Treanor distribution and its minimum

Student: I have a one-line account of the Treanor distribution. Collisions swap vibrational quanta, the number of quanta is conserved, therefore the populations take a certain form. I don't see the "therefore".

Lecturer: You are right to stop there. Conservation of quanta holds at every moment of the relaxation, whatever the populations are, so it can't select one distribution by itself. The missing ingredient is detailed balance at the gas temperature. Let us fix the premises.

(1) A uniform gas of identical diatomic molecules has non-degenerate vibrational levels v = 0, 1, ..., V, with V ≥ 2. Measured from v = 0, their energies are

E_v = v E₁ − ΔE v(v−1), with E₁ > 0 and ΔE > 0.

(2) Translation and rotation are in equilibrium at a fixed temperature T. The rotational partition function is the same for every v.

(3) Populations change through one process, the VV exchange of one quantum between two molecules. Vibration-translation transfer, electron impact, radiation, dissociation and wall losses are left out. "Quasi-steady" means stationary under this process alone.

(4) The VV rate coefficients depend on T and on the levels involved, not on the populations.

Student: Is ΔE the amount by which successive quanta shrink? I have seen factors of two go astray here.

Lecturer: Compute the step:

E_{v+1} − E_v = E₁ − ΔE [(v+1)v − v(v−1)] = E₁ − 2ΔE v.

So each quantum is smaller than the previous one by 2ΔE. If you write the levels as ω(v+1/2) − χ(v+1/2)², with ω and χ as energies, then subtracting the value at v = 0 gives

ωv − χ(v² + v) = v(ω − 2χ) − χ v(v−1).

Hence E₁ = ω − 2χ and ΔE = χ. I also require that the energies rise up to the top level. The last step starts at V−1, so this means V − 1 < E₁/(2ΔE).

Student: Fine. Now the collisions.

Lecturer: Let N_v be the fraction of molecules in level v, with all N_v > 0. Consider the event

(v+1) + (w) → (v) + (w+1), where v and w run from 0 to V−1.

One molecule drops from v+1 to v, its partner climbs from w to w+1. Let q(v,w) N_{v+1} N_w be the number of such events per molecule and unit time, with the constant gas density absorbed in q. The reverse event is the same expression with v and w interchanged, so its rate is q(w,v) N_{w+1} N_v.

Student: And detailed balance relates the two coefficients?

Lecturer: Yes. Imagine full equilibrium at T. By premise (2) the rotational factors are equal for all levels, so N_v is proportional to exp(−E_v/kT), where k is the Boltzmann constant. Detailed balance says that each event then occurs as often as its reverse:

q(v,w) exp[−(E_{v+1} + E_w)/kT] = q(w,v) exp[−(E_v + E_{w+1})/kT].

Call this common value K(v,w). It is symmetric, K(v,w) = K(w,v).

Student: But our discharge is not in full equilibrium. Why may you use that relation?

Lecturer: Because of premise (4). The coefficients don't know the vibrational populations. A relation between them that is derived at equilibrium at T holds for any vibrational populations, as long as translation and rotation remain at T.

Student: So which direction is favoured?

Lecturer: The energy after the event minus the energy before it is

(E_{w+1} − E_w) − (E_{v+1} − E_v) = 2ΔE (v − w).

Therefore

q(v,w)/q(w,v) = exp[−2ΔE (v − w)/kT].

If w > v, this ratio exceeds 1. The molecule low on the ladder gives up a large quantum, the molecule high on the ladder accepts a small one, and the difference goes into translation and rotation. That bias feeds the upper levels.

Student: Then write the balance of populations.

Lecturer: It simplifies with the scaled populations

y_v = N_v exp(E_v/kT).

The net rate of the event, forward minus reverse, becomes

J(v,w) = K(v,w) [y_{v+1} y_w − y_v y_{w+1}].

Interchanging v and w changes its sign: J(w,v) = −J(v,w). Now sum over partners, J_v = Σ_w J(v,w). This is the net rate at which molecules pass from v+1 down to v. Level v gains from above and loses downward, so

dN_v/dt = J_v − J_{v−1}, with J_{−1} = J_V = 0.

Student: Doesn't this count events twice? The partner's climb is a change of population too.

Lecturer: The climb of a partner from v to v+1 is the reverse passage on the same step, and J_v contains it with a negative sign. Take the event (v+1) + (v−1) → (v) + (v), which should add two molecules to level v. In J_v it contributes J(v,v−1). In −J_{v−1} it contributes −J(v−1,v) = +J(v,v−1). The total is two per event, as required.

Student: And conservation of quanta?

Lecturer: Multiply by v and sum:

d/dt Σ_v v N_v = Σ_v v (J_v − J_{v−1}) = Σ_v [v − (v+1)] J_v = −Σ_v J_v = −Σ_v Σ_w J(v,w) = 0.

The last step uses the antisymmetry of J. The sum Σ_v N_v is conserved as well, because the differences J_v − J_{v−1} telescope to zero.

Student: Now you will set every J(v,w) to zero. I object. A stationary state requires dN_v/dt = 0, which concerns sums of J. Why couldn't individual exchanges run in a loop and cancel?

Lecturer: That deserves a proof. Define

Φ = Σ_v N_v ln y_v.

Since ln y_v = ln N_v + E_v/kT, its time derivative is

dΦ/dt = Σ_v (dN_v/dt)(ln y_v + 1) = Σ_v (dN_v/dt) ln y_v.

The 1 drops out because Σ_v N_v is constant. Insert the balance equation and shift the index in the second part:

dΦ/dt = Σ_v (J_v − J_{v−1}) ln y_v = Σ_v Σ_w J(v,w) ln(y_v/y_{v+1}).

Rename v as w and w as v, use the antisymmetry, and average the two forms:

dΦ/dt = (1/2) Σ_v Σ_w J(v,w) ln[y_v y_{w+1}/(y_{v+1} y_w)].

Write P = y_{v+1} y_w and Q = y_v y_{w+1}. Then J(v,w) = K(v,w)(P − Q), and

dΦ/dt = −(1/2) Σ_v Σ_w K(v,w) (P − Q) ln(P/Q).

The factors P − Q and ln(P/Q) have the same sign, so no term of the double sum is negative. In a stationary state dΦ/dt = 0, hence every term vanishes. Wherever K(v,w) > 0, this forces P = Q. Your loops are excluded.

Student: So for each open channel, y_{v+1} y_w = y_v y_{w+1}.

Lecturer: Now add one mild premise: (5) the exchange between neighbouring steps, w = v−1, has K > 0 for v = 1, ..., V−1. Then

y_{v+1}/y_v = y_v/y_{v−1}.

All successive ratios are equal. Call the common ratio exp(−γ), where γ is a real number of either sign. It follows that y_v = y_0 exp(−γv), and with E_0 = 0,

N_v = N_0 exp(−γv − E_v/kT).

Conversely, this form makes P = Q for every v and w, because both products equal y_0² exp[−γ(v+w+1)]. So it is stationary for all the channels at once.

Student: Here conservation of quanta finally matters, I suppose. Something has to fix γ.

Lecturer: Exactly that. Let ⟨v⟩ = Σ_v v N_v be the conserved mean number of quanta per molecule. Differentiating the normalised distribution gives

d⟨v⟩/dγ = −(⟨v²⟩ − ⟨v⟩²) < 0.

The variance is positive because several levels are occupied. As γ goes from −∞ to +∞, ⟨v⟩ falls continuously from V to 0. Each initial value of ⟨v⟩ between these limits therefore belongs to one value of γ.

Student: But γ is not a temperature, and the result I was shown contains T₁.

Lecturer: T₁ is another name for the same parameter. Define it through the two lowest levels, assuming N_1 < N_0 so that T₁ is positive:

N_1/N_0 = exp(−E₁/kT₁).

Our distribution gives N_1/N_0 = exp(−γ − E₁/kT). Comparison yields

γ = E₁/kT₁ − E₁/kT.

Substitute this and the level energies:

ln(N_v/N_0) = −vE₁/kT₁ + vE₁/kT − vE₁/kT + ΔE v(v−1)/kT.

The two middle terms cancel, leaving

N_v = N_0 exp[−v E₁/kT₁ + ΔE v(v−1)/kT].

This is the Treanor distribution. The linear term carries T₁ and the anharmonic term carries T.

Student: Let me test it. If T₁ = T, the exponent should be the Boltzmann one.

Lecturer: It is. The exponent becomes −[vE₁ − ΔE v(v−1)]/kT = −E_v/kT, and γ = 0.

Student: The quadratic term is positive, though. At large v it must win.

Lecturer: That produces the minimum. Abbreviate a = E₁/kT₁ and b = ΔE/kT, and treat v for the moment as continuous:

f(v) = ln(N_v/N_0) = −av + b v(v−1).

The derivatives are f′(v) = −a + b(2v − 1) and f″(v) = 2b > 0. Setting f′ = 0 gives a single stationary point, and the positive second derivative makes it a minimum:

v* = a/(2b) + 1/2 = E₁T/(2ΔE T₁) + 1/2.

Completing the square shows the whole shape:

f(v) = b(v − v*)² − b v*².

At the minimum of the continuous curve, N/N_0 = exp(−b v*²).

Student: Molecules don't have fractional v. What does the minimum mean for actual levels?

Lecturer: Compare neighbours:

N_{v+1}/N_v = exp(−a + 2bv).

The upper level is the more populated one when v > a/(2b), that is, when v + 1/2 > v*. In words, a neighbouring pair is inverted when its midpoint lies above v*. Because f depends on the distance from v* alone, the least populated level is the integer nearest to v*, provided that this integer lies on the ladder. If v* is halfway between two integers, those two levels tie.

Student: Is there an inversion for any T₁, then? At T₁ = T we have just found a Boltzmann distribution, and that can't be inverted while the energies rise.

Lecturer: The two statements agree. Rising energies require v < E₁/(2ΔE) for every step of the ladder. Inversion of a step requires v > (T/T₁) E₁/(2ΔE). Both can hold only if T₁ > T. In addition the ladder must reach far enough: its last pair has the midpoint V − 1/2, which must exceed v*.

Student: One more objection. The exponent grows like v². What stops the populations from running away?

Lecturer: The top level V, which is why it stands among the premises. Write f(v) = b v(v − 2v*). The population returns to N_0 at v = 2v* and exceeds N_0 beyond that. For given T and T₁, the ratios N_v/N_0 don't contain V, but the normalisation and ⟨v⟩ do.

Student: Then give me numbers, for an N₂ glow discharge with T = 400 K and T₁ = 4000 K.

Lecturer: I will use a model diatomic gas under those two temperatures. Its ladder has the assumed values E₁ = 0.29 eV, ΔE = 1.8 meV and V = 12, so the results belong to this model. First the premise on the energies: E₁/(2ΔE) = 80.6, which is larger than V − 1, so the energies rise throughout. The two coefficients are

a = E₁/kT₁ = 0.8413
b = ΔE/kT = 0.05222

and the minimum lies at

v* = a/(2b) + 1/2 = 8.556.

Student: The nearest integer is 9, so that should be the least populated level.

Lecturer: Check it against its neighbours and the ends of the ladder:

v = 0: N_v/N_0 = 1
v = 1: N_v/N_0 = 0.4311
v = 8: N_v/N_0 = 0.02223
v = 9: N_v/N_0 = 0.02210
v = 10: N_v/N_0 = 0.02439
v = 12: N_v/N_0 = 0.04065

The population falls up to v = 9 and rises from there to the top. The continuous curve has its minimum value exp(−b v*²) = 0.02188.

The plot below shows N_v/N_0 with v treated as continuous, for fixed T₁ = 4000 K, E₁ = 0.29 eV and ΔE = 1.8 meV, once with the gas at T = 400 K and once at T = T₁. With the colder gas the curve turns upward at v*, while the Boltzmann curve for T = T₁ falls all the way to the top level.

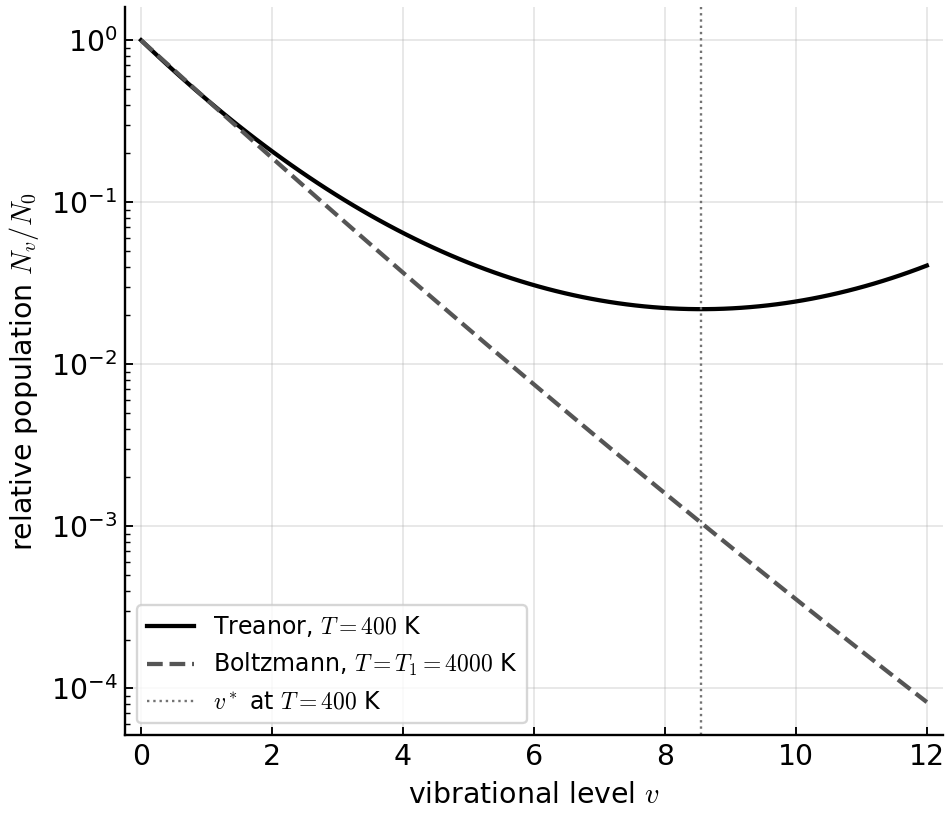

Student: And the conserved quantity that belongs to this T₁?

Lecturer: Summing over the levels from 0 to V gives ⟨v⟩ = 1.68 quanta per molecule. With that supply of quanta and the gas held at 400 K, VV exchange in the model has its stationary state at T₁ = 4000 K, with every neighbouring pair from v = 9 upward inverted.